\section*{Neutron capture by residual boron-10 and the soft-error rate}

\subsection*{The problem}

\textbf{Lecturer:} A model memory chip carries a dielectric film whose boron is enriched in boron-11. Its properties are assumed parameters, so the results belong to the model and not to a real material or product. The assumed film has area $A=1\ \mathrm{cm^2}$, thickness $d=500\ \mathrm{nm}$ and boron number density $n_B=2.0 \times 10^{21}\ \mathrm{cm^{-3}}$, of which a residual fraction $f=1\,\%$ is boron-10. Nothing else in the film captures neutrons, and the film scatters none.

For boron-10 we assume a capture cross-section inversely proportional to the relative speed of neutron and nucleus. Its assumed value is $\sigma_0=4.0 \times 10^{-21}\ \mathrm{cm^2}$ for a neutron of kinetic energy $kT_0$ meeting a nucleus at rest, where $k$ is Boltzmann's constant and $T_0=293\ \mathrm{K}$ is a reference temperature. Each capture, independently of the others, upsets the memory with an assumed probability $P=0.015$, which is the same for every neutron energy and direction. An upset counts as one soft error, and the model has no other source of errors.

\textbf{Student:} That fixes the target, but a rate also needs the number of neutrons and their speeds.

\textbf{Lecturer:} There are two exposures. In service the neutrons are isotropic, their speeds are Maxwellian at $T=320\ \mathrm{K}$, and their total flux, uniform inside the film, is $\Phi=10\ \mathrm{cm^{-2}\,h^{-1}}$. In an accelerated test a beam strikes the whole film at normal incidence. The speeds of the neutrons in a volume of the beam are Maxwellian at $T_b=80\ \mathrm{K}$, and the incident flux is $\Phi_b=1.0 \times 10^{6}\ \mathrm{cm^{-2}\,s^{-1}}$. As a made-up reading, the test records $K=380$ upsets in $t_b=3600\ \mathrm{s}$. We quote error rates in FIT, one FIT being one error per $1 \times 10^{9}$ hours of operation of one chip. There are five tasks.

\begin{enumerate}
\item[(a)] Derive the capture rate of $N_{10}$ boron-10 nuclei in a Maxwellian flux.
\item[(b)] Find the soft-error rate of the chip in service.
\item[(c)] Compare it with that of an unenriched film with an assumed boron-10 fraction of $20\,\%$, and find the largest fraction that meets a budget of $200$ FIT.
\item[(d)] Predict the service rate from the beam test, with its counting uncertainty.
\item[(e)] Bound the effects of beam attenuation and of boron-10 depletion on the test.
\end{enumerate}

\subsection*{(a) The capture rate}

\textbf{Student:} The product $N_{10}\Phi\sigma_0$ already has the unit of a rate. Why is that not the answer?

\textbf{Lecturer:} Units leave a dimensionless factor open, and $\sigma_0$ belongs to one speed while the neutrons have a distribution of speeds. Let $\nu(v)\,dv$ be the number of neutrons per unit volume with speeds between $v$ and $v+dv$, whatever their direction. We define the neutron density $n$ and the total flux $\Phi$ by
\begin{equation}
n=\int_0^\infty \nu(v)\,dv,\qquad
\Phi=\int_0^\infty v\,\nu(v)\,dv=n\langle v\rangle ,
\label{eq:flux}
\end{equation}
where $\langle v\rangle$ is the mean speed of the neutrons present in a volume.

Take the nuclei to be at rest for the moment, with number density $n_{10}=fn_B$. By the definition of the cross-section $\sigma(v)$, a neutron of speed $v$ is captured with probability $n_{10}\sigma(v)v$ per unit time. The film holds $Ad\,\nu(v)\,dv$ such neutrons and $N_{10}=n_{10}Ad$ nuclei, so the number of captures per unit time is
\begin{equation}
R=N_{10}\int_0^\infty \sigma(v)\,v\,\nu(v)\,dv .
\label{eq:rate}
\end{equation}
Here we take $\nu(v)$ to be the same throughout the film and $N_{10}$ to be constant in time. Part (e) examines both premises for the beam.

\textbf{Student:} You have dropped the directions. An isotropic flux sends $\Phi A/4$ neutrons per unit time through each face, or $\Phi A/2$ through both, whereas a normal beam of the same flux delivers $\Phi A$. Why is the isotropic rate not half the beam rate?

\textbf{Lecturer:} Oblique neutrons travel farther in the film. Treat the film as a slab without edges, and let $\mu$ be the cosine of the angle between a neutron's path and the inward normal. Neutrons in the interval $d\mu$ enter one face at the rate $\tfrac12\Phi A\mu\,d\mu$, which integrates to your $\Phi A/4$, and each crosses a length $d/\mu$. The track length laid down per unit time through both faces is
\begin{equation}
2\int_0^1 \frac{\Phi A\mu}{2}\,\frac{d}{\mu}\,d\mu=\Phi A d .
\label{eq:track}
\end{equation}
The normal beam lays down the same $\Phi Ad$. Half as many neutrons enter in the isotropic case, but their mean path is $2d$, so Eq.~\eqref{eq:rate} serves for both exposures.

Now insert the assumed cross-section. For nonrelativistic neutrons of mass $m$ it reads
\begin{equation}
\sigma(v)=\sigma_0\frac{v_0}{v},\qquad v_0=\sqrt{\frac{2kT_0}{m}} .
\label{eq:sigma}
\end{equation}
The product $\sigma(v)v$ is the constant $\sigma_0v_0$, which comes out of the integral in Eq.~\eqref{eq:rate} and leaves
\begin{equation}
R=N_{10}\,\sigma_0v_0\,n .
\label{eq:density}
\end{equation}

\textbf{Student:} That was obtained with the nuclei at rest. If they are in thermal motion, should the temperature of the film not appear as well?

\textbf{Lecturer:} For a neutron of velocity $\mathbf v$ and a nucleus of velocity $\mathbf V$, the capture rate contains $\sigma(w)w$ with the relative speed $w=|\mathbf v-\mathbf V|$. By our premise this product equals $\sigma_0v_0$ for every pair. Averaging a constant over the nuclear velocities returns that constant, so Eq.~\eqref{eq:density} holds for any motion of the nuclei. At a given neutron density the temperature of the film drops out, and $T$ and $T_b$ refer to the neutrons.

\textbf{Student:} But the neutron spectrum has dropped out of Eq.~\eqref{eq:density} too. Where does the Maxwellian enter?

\textbf{Lecturer:} It enters because we are given $\Phi$ and need $n=\Phi/\langle v\rangle$. The Maxwell distribution of speeds is
\begin{equation}
\nu(v)=\frac{4n}{\sqrt\pi}\,\frac{v^2}{v_T^3}\,e^{-v^2/v_T^2},\qquad
v_T=\sqrt{\frac{2kT}{m}} .
\label{eq:maxwell}
\end{equation}
With $x=v/v_T$ we need the Gaussian integrals
\begin{equation}
\int_0^\infty x^2e^{-x^2}dx=\frac{\sqrt\pi}{4},\qquad
\int_0^\infty x\,e^{-x^2}dx=\int_0^\infty x^3e^{-x^2}dx=\frac12 .
\label{eq:gauss}
\end{equation}
The first shows that Eq.~\eqref{eq:maxwell} integrates to $n$. The last gives
\begin{equation}
\langle v\rangle=\frac{4v_T}{\sqrt\pi}\int_0^\infty x^3e^{-x^2}dx=\frac{2v_T}{\sqrt\pi},
\qquad n=\frac{\sqrt\pi}{2}\,\frac{\Phi}{v_T} .
\label{eq:mean}
\end{equation}
Put this $n$ into Eq.~\eqref{eq:density} and use $v_0/v_T=\sqrt{T_0/T}$, in which the neutron mass cancels. The result is
\begin{equation}
R=N_{10}\,\Phi\,\sigma_{\mathrm{eff}}(T),\qquad
\sigma_{\mathrm{eff}}(T)=\sigma_0\,\frac{\sqrt\pi}{2}\sqrt{\frac{T_0}{T}} .
\label{eq:result}
\end{equation}
A fraction $P$ of the captures causes an upset, so the soft-error rate is
\begin{equation}
\lambda=PR=P\,N_{10}\,\Phi\,\sigma_0\,\frac{\sqrt\pi}{2}\sqrt{\frac{T_0}{T}} .
\label{eq:ser}
\end{equation}

\textbf{Student:} At $T=T_0$ this makes the effective cross-section $0.886\,\sigma_0$. The $1/v$ law favours slow neutrons, so how can the average fall below the value at $kT_0$?

\textbf{Lecturer:} The average is weighted by the flux, which favours fast neutrons. Write the flux per unit energy as $\varphi(E)$, with $\varphi(E)\,dE=v\,\nu(v)\,dv$ and $E=mv^2/2$. Since $dE=mv\,dv$, we have $\varphi=\nu/m$, and Eqs.~\eqref{eq:maxwell} and \eqref{eq:mean} give
\begin{equation}
\varphi(E)=\Phi\,\frac{E}{(kT)^2}\,e^{-E/kT} .
\label{eq:spectrum}
\end{equation}
This spectrum peaks at $E=kT$, but its integral above $kT$ is $2\Phi/e$. Thus $73.6\,\%$ of the flux meets a cross-section smaller than the one at the peak. With $\sigma=\sigma_0\sqrt{kT_0/E}$ and $\epsilon=E/kT$, the average is
\begin{equation}
\frac1\Phi\int_0^\infty\sigma\,\varphi\,dE
=\sigma_0\sqrt{\frac{T_0}{T}}\int_0^\infty\epsilon^{1/2}e^{-\epsilon}\,d\epsilon
=\sigma_0\sqrt{\frac{T_0}{T}}\;\Gamma\!\left(\frac32\right).
\label{eq:energy}
\end{equation}
Because $\Gamma(3/2)=\sqrt\pi/2$, this is $\sigma_{\mathrm{eff}}$ again.

\textbf{Student:} Could I skip the integral by evaluating the cross-section at the mean energy?

\textbf{Lecturer:} The mean energy of the spectrum \eqref{eq:spectrum} is $2kT$. The cross-section there carries the factor $1/\sqrt2=0.707$ in place of $\sqrt\pi/2$, so your rate would be too low by $20.2\,\%$. The single speed that reproduces the average is the mean speed, since Eqs.~\eqref{eq:flux} and \eqref{eq:density} give $\sigma_{\mathrm{eff}}=\sigma_0v_0/\langle v\rangle$. The kinetic energy at that speed is $4kT/\pi$.

\textbf{Student:} Equation~\eqref{eq:result} gives fewer captures for warmer neutrons, while Eq.~\eqref{eq:density} contains no temperature. How can both hold?

\textbf{Lecturer:} They keep different quantities fixed. At fixed density, warming the neutrons raises the flux as $\sqrt T$ and lowers $\sigma_{\mathrm{eff}}$ as $1/\sqrt T$, so the rate stays the same. At fixed flux, faster neutrons spend less time in the film, the density falls as $1/\sqrt T$, and the rate falls with it.

The definition of the flux therefore matters. If the neutrons are specified by $\Phi_0=nv_0$, Eq.~\eqref{eq:density} reads $R=N_{10}\sigma_0\Phi_0$, which is the form you first proposed. The factor $(\sqrt\pi/2)\sqrt{T_0/T}$ is then already contained in $\Phi_0$ and must not be applied again. Our data are total fluxes in the sense of Eq.~\eqref{eq:flux}, so the factor is needed.

\subsection*{(b) The rate in service}

\textbf{Student:} Then I start with the number of boron-10 nuclei, converting the thickness to centimetres:
\begin{equation}
\begin{aligned}
N_{10}&=f\,n_B\,A\,d\\
&=(1\,\%)(2.0 \times 10^{21}\ \mathrm{cm^{-3}})(1\ \mathrm{cm^2})(5.0 \times 10^{-5}\ \mathrm{cm})\\
&=1.00 \times 10^{15} .
\end{aligned}
\end{equation}
The temperature factor is $\sqrt{T_0/T}=0.957$, so
\begin{equation}
\sigma_{\mathrm{eff}}(T)=(4.0 \times 10^{-21}\ \mathrm{cm^2})(0.886)(0.957)
=3.39 \times 10^{-21}\ \mathrm{cm^2} .
\end{equation}
The square centimetres cancel against those of the flux:
\begin{equation}
\begin{aligned}
R&=(1.00 \times 10^{15})(10\ \mathrm{cm^{-2}\,h^{-1}})(3.39 \times 10^{-21}\ \mathrm{cm^2})\\
&=3.39 \times 10^{-5}\ \mathrm{h^{-1}} .
\end{aligned}
\end{equation}
Multiplying by the upset probability gives
\begin{equation}
\lambda=(0.015)(3.39 \times 10^{-5}\ \mathrm{h^{-1}})=5.09 \times 10^{-7}\ \mathrm{h^{-1}}=509\ \mathrm{FIT} .
\label{eq:service}
\end{equation}
My first proposal would have given $600$ FIT, too high by $17.9\,\%$. Does the density form give the same rate as the flux form?

\textbf{Lecturer:} The speeds are $v_0=2.20 \times 10^{5}\ \mathrm{cm\,s^{-1}}$ and $\langle v\rangle=2.59 \times 10^{5}\ \mathrm{cm\,s^{-1}}$. In seconds the flux is $\Phi=0.00278\ \mathrm{cm^{-2}\,s^{-1}}$, so the density is $n=\Phi/\langle v\rangle=1.07 \times 10^{-8}\ \mathrm{cm^{-3}}$. Equation~\eqref{eq:density} then gives
\begin{equation}
\begin{aligned}
R&=(1.00 \times 10^{15})(8.79 \times 10^{-16}\ \mathrm{cm^3\,s^{-1}})(1.07 \times 10^{-8}\ \mathrm{cm^{-3}})\\
&=9.42 \times 10^{-9}\ \mathrm{s^{-1}}=3.39 \times 10^{-5}\ \mathrm{h^{-1}} ,
\end{aligned}
\end{equation}
in agreement with your value.

\subsection*{(c) The enrichment needed}

\textbf{Student:} The boron is already $99.0\,\%$ boron-11. What can be gained from the last percent?

\textbf{Lecturer:} The rate is proportional to $f$, and that last percent is responsible for all the captures in the model. At fixed $n_B$, geometry and $P$, the unenriched film has $20$ times as many boron-10 nuclei and a rate of $1.02 \times 10^{4}$ FIT. Enrichment lowers this to the value in Eq.~\eqref{eq:service}, which still exceeds the budget $\lambda_{\max}=200$ FIT. The same proportionality gives the largest admissible fraction:
\begin{equation}
f_{\max}=f\,\frac{\lambda_{\max}}{\lambda}
=(1\,\%)\,\frac{ 200\ \mathrm{FIT}}{ 509\ \mathrm{FIT}}
=0.393\,\% .
\end{equation}
Raising the boron-11 share from $99.0\,\%$ to $99.61\,\%$ thus divides the error rate by $2.54$.

\subsection*{(d) The beam test}

\textbf{Student:} The test gives an upset rate $K/t_b=0.106\ \mathrm{s^{-1}}$. With both fluxes in the same unit, their ratio is $\Phi_b/\Phi=3.60 \times 10^{8}$. Dividing the test rate by this ratio gives $1060$ FIT, about twice the result of part (b). Does the test contradict the model?

\textbf{Lecturer:} Dividing by the flux ratio treats the two effective cross-sections as equal, but the beam is colder and has $\sigma_{\mathrm{eff}}(T_b)=6.78 \times 10^{-21}\ \mathrm{cm^2}$. Write Eq.~\eqref{eq:ser} for each exposure and divide. The factors $P$, $N_{10}$, $\sigma_0$ and $\sqrt\pi/2$ cancel, and the acceleration factor is
\begin{equation}
a=\frac{\lambda_b}{\lambda}=\frac{\Phi_b}{\Phi}\sqrt{\frac{T}{T_b}}
=(3.60 \times 10^{8})(2)=7.20 \times 10^{8} .
\label{eq:acc}
\end{equation}
By Eq.~\eqref{eq:mean} this is the ratio of the neutron densities, that of the beam being $7.72\ \mathrm{cm^{-3}}$.

We take the captures to be independent events at a constant rate. The number of upsets then follows a Poisson distribution, whose standard deviation we estimate by $\sqrt K$. With the fluxes and temperatures taken as known, the service rate inferred from the test is
\begin{equation}
\lambda_{\mathrm{test}}=\frac{K\pm\sqrt K}{a\,t_b}=(528\pm27)\ \mathrm{FIT} .
\label{eq:test}
\end{equation}
It differs from Eq.~\eqref{eq:service} by less than one standard deviation. Equivalently, the model predicts a mean of $366$ upsets, against the $380$ recorded.

Can the neutron temperature alone account for your factor of about two? The figure shows the rate of Eq.~\eqref{eq:ser} against neutron temperature at fixed $\Phi=10\ \mathrm{cm^{-2}\,h^{-1}}$ and $f=1\,\%$, together with your two shortcuts: the fixed $\sigma_0$ misses the temperature dependence, and the cross-section at the mean energy gives a rate too low by $20.2\,\%$ throughout. The test rate divided by the flux ratio lies close to the Maxwellian curve at $T_b=80\ \mathrm{K}$, and that curve falls by a factor of $2$ from there to the service temperature of $320\ \mathrm{K}$.

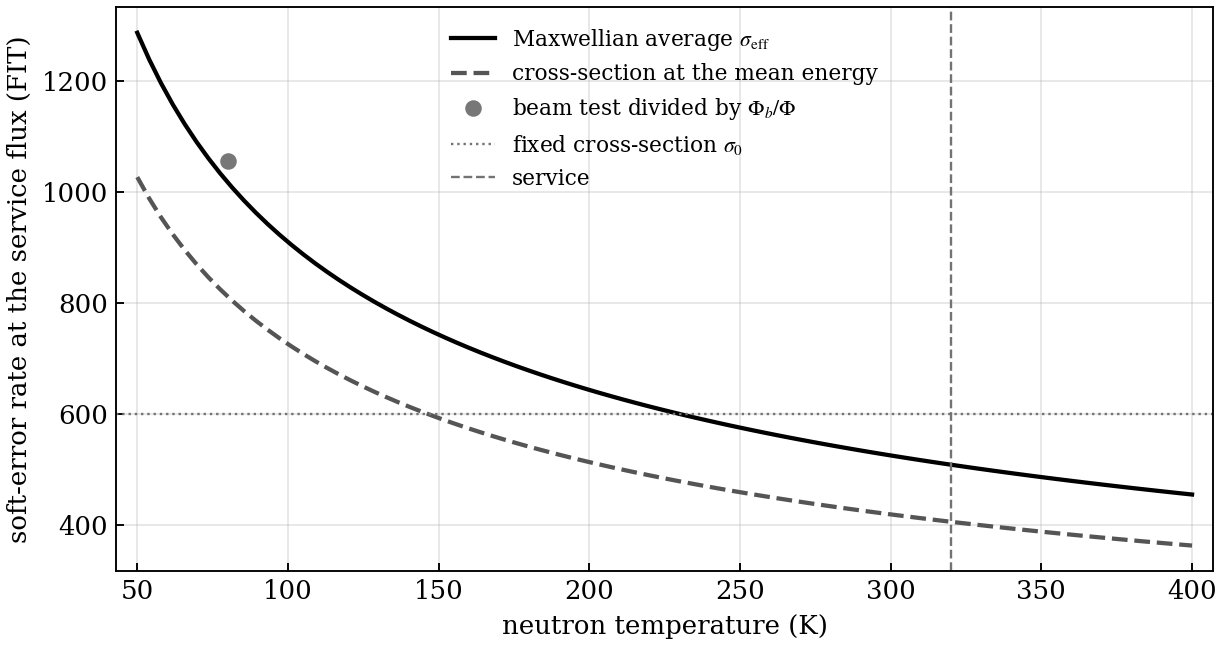

\textbf{Student:} Does that agreement establish the assumed value of $P$?

\textbf{Lecturer:} The count determines the product $PN_{10}\sigma_0$. A film with half as much boron-10 and twice the upset probability gives the same mean count, so the test cannot separate the factors. If we accept $N_{10}$ and $\sigma_0$, the capture rate in the beam is $R_b=N_{10}\Phi_b\sigma_{\mathrm{eff}}(T_b)=6.78\ \mathrm{s^{-1}}$, and
\begin{equation}
P=\frac{K\pm\sqrt K}{R_b\,t_b}=0.0156\pm0.0008 .
\end{equation}
The prediction \eqref{eq:test} needs none of these three factors separately, because they cancel in Eq.~\eqref{eq:acc}. It does need the $1/v$ law and the same $P$ in both exposures.

\subsection*{(e) Attenuation and depletion}

\textbf{Student:} The cross-section \eqref{eq:sigma} diverges as $v\to0$, so the film is opaque to sufficiently slow neutrons. How can you use the incident spectrum throughout its thickness?

\textbf{Lecturer:} We can bound the error. A beam neutron of speed $v$ needs the time $d/v$ to cross the film and is captured with probability $n_{10}\sigma_0v_0$ per unit time. With $x$ now the speed divided by $\sqrt{2kT_b/m}$, its capture probability is $1-e^{-y}$, where
\begin{equation}
y=\frac{n_{10}\sigma_0v_0d}{v}=\frac{\tau}{x},\qquad
\tau=n_{10}\,\sigma_0\,d\,\sqrt{\frac{T_0}{T_b}} .
\end{equation}
Equation~\eqref{eq:rate} replaces $1-e^{-y}$ by $y$. Since $\sigma v$ is constant, the captures that it counts are distributed over speed like the density, with the normalised weight $(4/\sqrt\pi)x^2e^{-x^2}$. The fraction of them removed by attenuation is therefore
\begin{equation}
\delta=\frac{4}{\sqrt\pi}\int_0^\infty x^2e^{-x^2}\left[1-\frac{1-e^{-y}}{y}\right]dx .
\end{equation}
For every $y\ge0$, Taylor's theorem gives $y-y^2/2\le1-e^{-y}\le y$, so the bracket lies between $0$ and $y/2$. With Eq.~\eqref{eq:gauss} we obtain
\begin{equation}
0\le\delta\le\frac{2\tau}{\sqrt\pi}\int_0^\infty x\,e^{-x^2}dx=\frac{\tau}{\sqrt\pi} .
\label{eq:bound}
\end{equation}
The bound is finite because the weight $x^2$ vanishes faster than $1/x$ diverges. Our film has $n_{10}=2.00 \times 10^{19}\ \mathrm{cm^{-3}}$ and $\tau=7.66 \times 10^{-6}$, so $\delta\le4.32 \times 10^{-6}$. The service flux was specified inside the film and needs no such correction.

\textbf{Student:} Each capture also removes a boron-10 nucleus, and the beam speeds up the captures by the factor $a$. Does $N_{10}$ stay constant during the test?

\textbf{Lecturer:} Equation~\eqref{eq:result} gives $dN_{10}/dt=-\Phi_b\sigma_{\mathrm{eff}}(T_b)N_{10}$, so the number decays exponentially. The fraction lost by the end of the test is
\begin{equation}
1-e^{-\Phi_b\sigma_{\mathrm{eff}}(T_b)t_b}\le\Phi_b\,\sigma_{\mathrm{eff}}(T_b)\,t_b=2.44 \times 10^{-11} .
\end{equation}
This bound and the bound \eqref{eq:bound} together are less than a thousandth of the relative counting uncertainty, $1/\sqrt K=5.1\,\%$.

Under the premises of a $1/v$ cross-section, Maxwellian speeds and a constant upset probability, the model chip therefore has a service rate of $509$ FIT. The test reading gives $(528\pm27)$ FIT, and the budget of $200$ FIT requires a residual boron-10 fraction of at most $0.393\,\%$.